# The 11/12 purity of a microring: limits and scaling

## Model and dimensionless groups

I keep one pump, one signal and one idler resonance, with frequency mismatch $\Omega=\omega_s+\omega_i-2\omega_p$. The signal and idler amplitudes decay at the rate $\gamma=\omega/2Q$, where $Q$ is the loaded quality factor, and the pump amplitude decays at $\gamma_p$. The pulse is resonant and unchirped, with field envelope $e^{-t^2/2\sigma^2}$ and intensity full width at half maximum $\tau=2\sigma\sqrt{\ln 2}$.

The pump field in the ring is a classical, undepleted amplitude $\sqrt N\,a(t)$, with $N$ a photon number. Four-wave mixing acts through $\hbar\Lambda N a^2e^{i\Omega t}\hat c_s^\dagger\hat c_i^\dagger+\text{h.c.}$ I work to first order in $\Lambda$, omit Kerr shifts and nonlinear absorption, and herald with a detector that resolves neither time nor frequency.

Five rates give four groups:

$$r=\frac{\gamma_p}{\gamma},\qquad \varepsilon=\gamma\sigma,\qquad \Delta=\frac{\Omega}{\gamma},\qquad g=\frac{\Lambda N}{\gamma}.$$

From here on I measure time in units of $1/\gamma$. A pair created at time $t$ leaks out exponentially, so the two-photon amplitude is $-2ig\psi$, with

$$\psi(t_1,t_2)=\int_{-\infty}^{\min(t_1,t_2)}S(t)\,e^{-(t_1-t)}e^{-(t_2-t)}\,dt,\qquad S=a^2e^{i\Delta t}.$$

Bus and loss channels carry the same $\psi$ up to constant factors. Two decay tails starting at $t$ and $t'$ have the overlap $C(t,t')=\tfrac12e^{-|t-t'|}$. Treating $S$ as a multiplication operator, I get the heralded purity

$$P=\frac{T_4}{T_2^2},\qquad T_2=\operatorname{Tr}(SCS^*C),\qquad T_4=\operatorname{Tr}\left[(SCS^*C)^2\right].$$

The group $g$ cancels from $P$. It sets the pair probability $4g^2T_2$, which I require to be much less than one.

For $\Delta=0$ the Schmidt amplitudes $\lambda_n$ are the eigenvalues of $CS$. Then $T_m=\sum_n\lambda_n^m$, and the Schmidt probabilities are $p_n=\lambda_n^2/T_2$. Since $C$ is the Green function of $1-d^2/dt^2$, the eigenproblem is

$$-u''+u=\frac{S}{\lambda}\,u,\qquad u(\pm\infty)=0.\tag{1}$$

## The impulse limit

For $\varepsilon\to0$ and $r\varepsilon\to0$ at $\Delta=0$, the source is $S=\theta(t)e^{-2rt}$, with $\theta$ the unit step. The solution of (1) is proportional to $e^t$ before the pulse. After it,

$$u=J_\mu(ze^{-rt}),\qquad \mu=\frac1r,\qquad z=\frac{1}{r\sqrt\lambda}.$$

Matching requires $u'(0)=u(0)$, that is, $zJ_\mu'(z)+\mu J_\mu(z)=zJ_{\mu-1}(z)=0$. Hence $\lambda_n=1/(rz_n)^2$, where $z_n$ are the positive zeros of $J_{\mu-1}$.

I expand the logarithm of the product formula

$$\Gamma(\mu)\left(\frac2z\right)^{\mu-1}J_{\mu-1}(z)=\prod_n\left(1-\frac{z^2}{z_n^2}\right)$$

in powers of $z^2$ and read off

$$T_1=\frac1{4r},\qquad T_2=\frac1{16r(1+r)},\qquad T_3=\frac1{32r(1+r)(1+2r)},$$

$$T_4=\frac{5+6r}{256\,r(1+r)^2(1+2r)(1+3r)}.$$

The purity is therefore

$$P=1-\frac{1}{(1+2r)(1+3r)}.\tag{2}$$

For equal linewidths, $r=1$, the $z_n$ are the zeros $j_n$ of $J_0$ and $T_2=1/32$, so

$$p_n=\frac{32}{j_n^4},\qquad P=\frac{11}{12}.$$

Numerically $P$ = 0.9167, and the first three probabilities are 0.9568, 0.0345 and 0.00571. The pair probability is $g^2/8$. No value of $Q$ appears in $P$, because $\gamma$ has no other rate to be compared with.

## Linewidth ratio

Expanding (2) at its two ends gives

$$P\simeq5r-19r^2\quad(r\ll1),\qquad P\simeq1-\frac1{6r^2}+\frac5{36r^3}\quad(r\gg1).$$

The purity rises monotonically with $r$. I place the crossover at $P=1/2$, which is $r=1/6$. The value $11/12$ thus belongs to equal linewidths, and a broader pump resonance exceeds it: $r=11/3$ gives $P=99/100$.

## Short pulses

Now I set $r=1$ and $\Delta=0$. The ring filters the Gaussian pulse into $a\propto e^{-t}\Phi(t/\varepsilon-\varepsilon)$, where $\Phi$ is the standard normal distribution function. After a rescaling and a time shift, neither of which changes $P$,

$$S=e^{-2t}F(t/\varepsilon),\qquad F(x)=\Phi^2\!\left(x+\frac1{\sqrt\pi}\right).$$

Here $F$ is the distribution function of the larger of two independent standard normal variables, shifted to zero mean. Consequently $M(x)=\int_{-\infty}^xF(y)\,dy$ tends to $x$ beyond the rising edge, as it does for a sharp step.

With $k=1/\lambda$, the variable $q=e^{2t}(1-u'/u)$ vanishes before the pulse, and (1) becomes

$$q'=kF+e^{-2t}q^2.$$

Iterating across the edge, where $e^{-2t}\simeq1$, gives $q\simeq k\varepsilon M+k^2\varepsilon^3\int M^2dx$. The first term leaves the edge with the same value as for the step. The second exceeds its step value by $k^2b\varepsilon^3$, where

$$b=\int_{-\infty}^{\infty}\left[M^2(x)-x^2\theta(x)\right]dx.$$

Quadrature gives $b$ = 0.225.

This jump in $q$ acts in (1) as an attractive delta well of strength $k^2b\varepsilon^3$. For the step, Lommel's integral with $J_0(j_n)=0$ gives $\int Su^2dt=u(0)^2/2$. First-order perturbation theory then yields $\delta k=-2k^2b\varepsilon^3$, or $\delta\lambda_n=2b\varepsilon^3$ for each fixed $n$. For $m=2$ and $4$ this gives $\delta T_m=2mb\varepsilon^3T_{m-1}$, so

$$P\simeq\frac{11}{12}\left[1+8b\varepsilon^3\left(\frac{T_3}{T_4}-\frac{T_1}{T_2}\right)\right]=\frac{11}{12}-16b\,\varepsilon^3.\tag{3}$$

The linear and quadratic terms are absent.

## Long pulses

For $\varepsilon\gg1$, still at $r=1$ and $\Delta=0$, the ring response adds unit variance to the field envelope. Thus $S\simeq e^{-t^2/w^2}$ with $w^2=\varepsilon^2+1$. I write the $m$ times in $T_m$ as their mean plus offsets $\xi_l$ and integrate over the mean:

$$T_m\simeq w\sqrt{\frac\pi m}\;c_m\left(1-\frac{\langle\sum_l\xi_l^2\rangle}{w^2}\right),\qquad c_m=\int\tilde C^m\,\frac{d\nu}{2\pi}.$$

Here $\tilde C=1/(1+\nu^2)$ is the Fourier transform of $C$, and the average is weighted by the closed chain of $m$ factors $C$. By Parseval's theorem, two times $l$ links apart have the mean square separation

$$\frac{l(m-l)}{c_m}\int\tilde C^{m-2}\,\tilde C'^{\,2}\,\frac{d\nu}{2\pi}=l(m-l)\,\frac{2m-1}{m(m+1)}.$$

Summing over pairs and dividing by $m$ gives $\langle\sum_l\xi_l^2\rangle=(m-1)(2m-1)/12$. With $c_2=1/4$ and $c_4=5/32$,

$$P\simeq\frac{5}{2\sqrt\pi\,\varepsilon}\left(1-\frac{7}{4\varepsilon^2}\right).$$

I define the crossover as the point where the leading term equals $11/12$. This is $\varepsilon_\times=30/(11\sqrt\pi)$, or 1.54. Diagonalising $CS$ on a grid there gives $P$ = 0.61.

## Frequency mismatch

For an impulse at $r=1$, the source is $S=\theta(t)e^{-(2-i\Delta)t}$. I order the times in each trace and integrate over the earliest time and the gaps. The 24 orderings in $T_4$ form three classes of eight, with time sequences $SS^*SS^*$, $SS^*S^*S$ and $SSS^*S^*$ and their conjugates. These give the three terms in

$$T_4=\frac1{16}\operatorname{Re}\frac{1}{4+i\Delta}\left[\frac1{6(8+i\Delta)}+\frac1{6(8-i\Delta)}+\frac1{(8+i\Delta)(8+2i\Delta)}\right].$$

Likewise,

$$T_2=\frac18\operatorname{Re}\frac1{4+i\Delta}=\frac1{2(16+\Delta^2)},$$

and therefore

$$P=\frac23+\frac{16}{64+\Delta^2}.\tag{4}$$

The two regimes are $P\simeq11/12-\Delta^2/256$ for $|\Delta|\ll8$ and $P\simeq2/3+16/\Delta^2$ for $|\Delta|\gg8$. The purity is halfway between its limits at $|\Delta|=8$. At fixed $g$ the pair probability has already halved at $|\Delta|=4$.

## Numbers for an AlGaAs-on-insulator ring

I model the ring with $Q$ = 2 × 10⁵ for all three resonances and a pulse of $\tau$ = 5 ps. I assume a wavelength of 1550 nm, used for all three decay rates, and a mismatch $\Omega/2\pi$ of 0.5 GHz. The results are those of this model.

| Quantity | Value |
|---|---|
| Amplitude decay time $1/\gamma$ | 329 ps |
| Linewidth $\gamma/\pi$ | 0.967 GHz |
| Pulse parameter $\varepsilon$ | 0.00912 |
| Mismatch parameter $\Delta$ | 1.03 |
| Leading deficit from pulse length, by (3) | 2.7 × 10⁻⁶ |
| Deficit from mismatch, by (4) | 0.00411 |
| Pulse width at $\varepsilon_\times$ | 843 ps |
| Mismatch $\Omega/2\pi$ at $\Delta=8$ | 3.87 GHz |

The pulse is shorter than a hundredth of the crossover width. The mismatch dominates the deficit and lowers the purity to 0.9126. The two deficits would be equal at a mismatch of 13 MHz.

Since $P$ is even in $\Delta$, the two leading deficits add for small $\varepsilon$ and $\Delta$:

$$\frac{11}{12}-P\simeq16b\,\varepsilon^3+\frac{\Delta^2}{256}.$$

At fixed $\tau$ and $\Omega$, the first term scales as $Q^{-3}$ and the second as $Q^2$. Their sum is smallest when the second is $3/2$ times the first. This occurs at $Q$ = 5.0 × 10⁴, where the sum is 4.4 × 10⁻⁴.

The summed deficit falls with $Q$ while the pulse length dominates and rises again once the mismatch takes over, with the modelled ring, at $Q$ = 2 × 10⁵, well up the rising branch. The curves are the two leading terms and their sum for equal linewidths, with $\tau$ = 5 ps, $\Omega/2\pi$ = 0.5 GHz and the wavelength of 1550 nm held fixed.

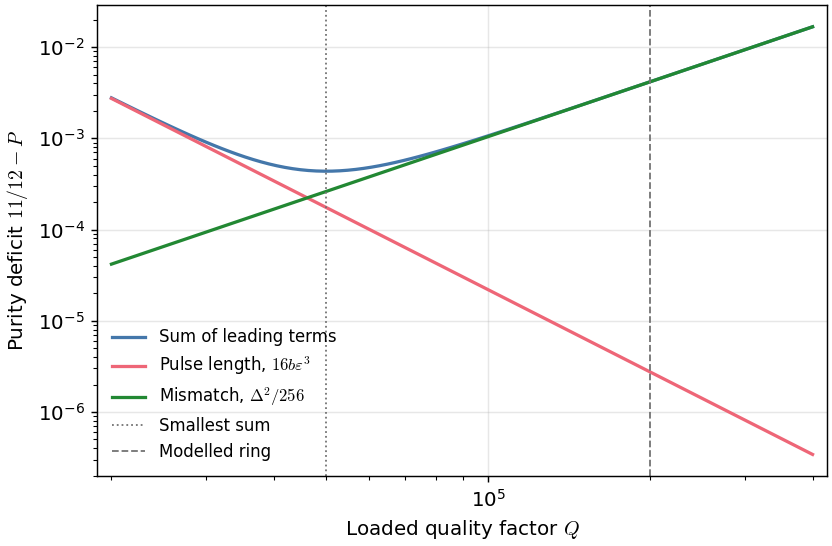

To reach $P=99/100$ in the impulse limit at zero mismatch, I keep the original signal and idler linewidths and lower the pump quality factor to 5.5 × 10⁴. The impulse parameter $r\varepsilon$ is then 0.033.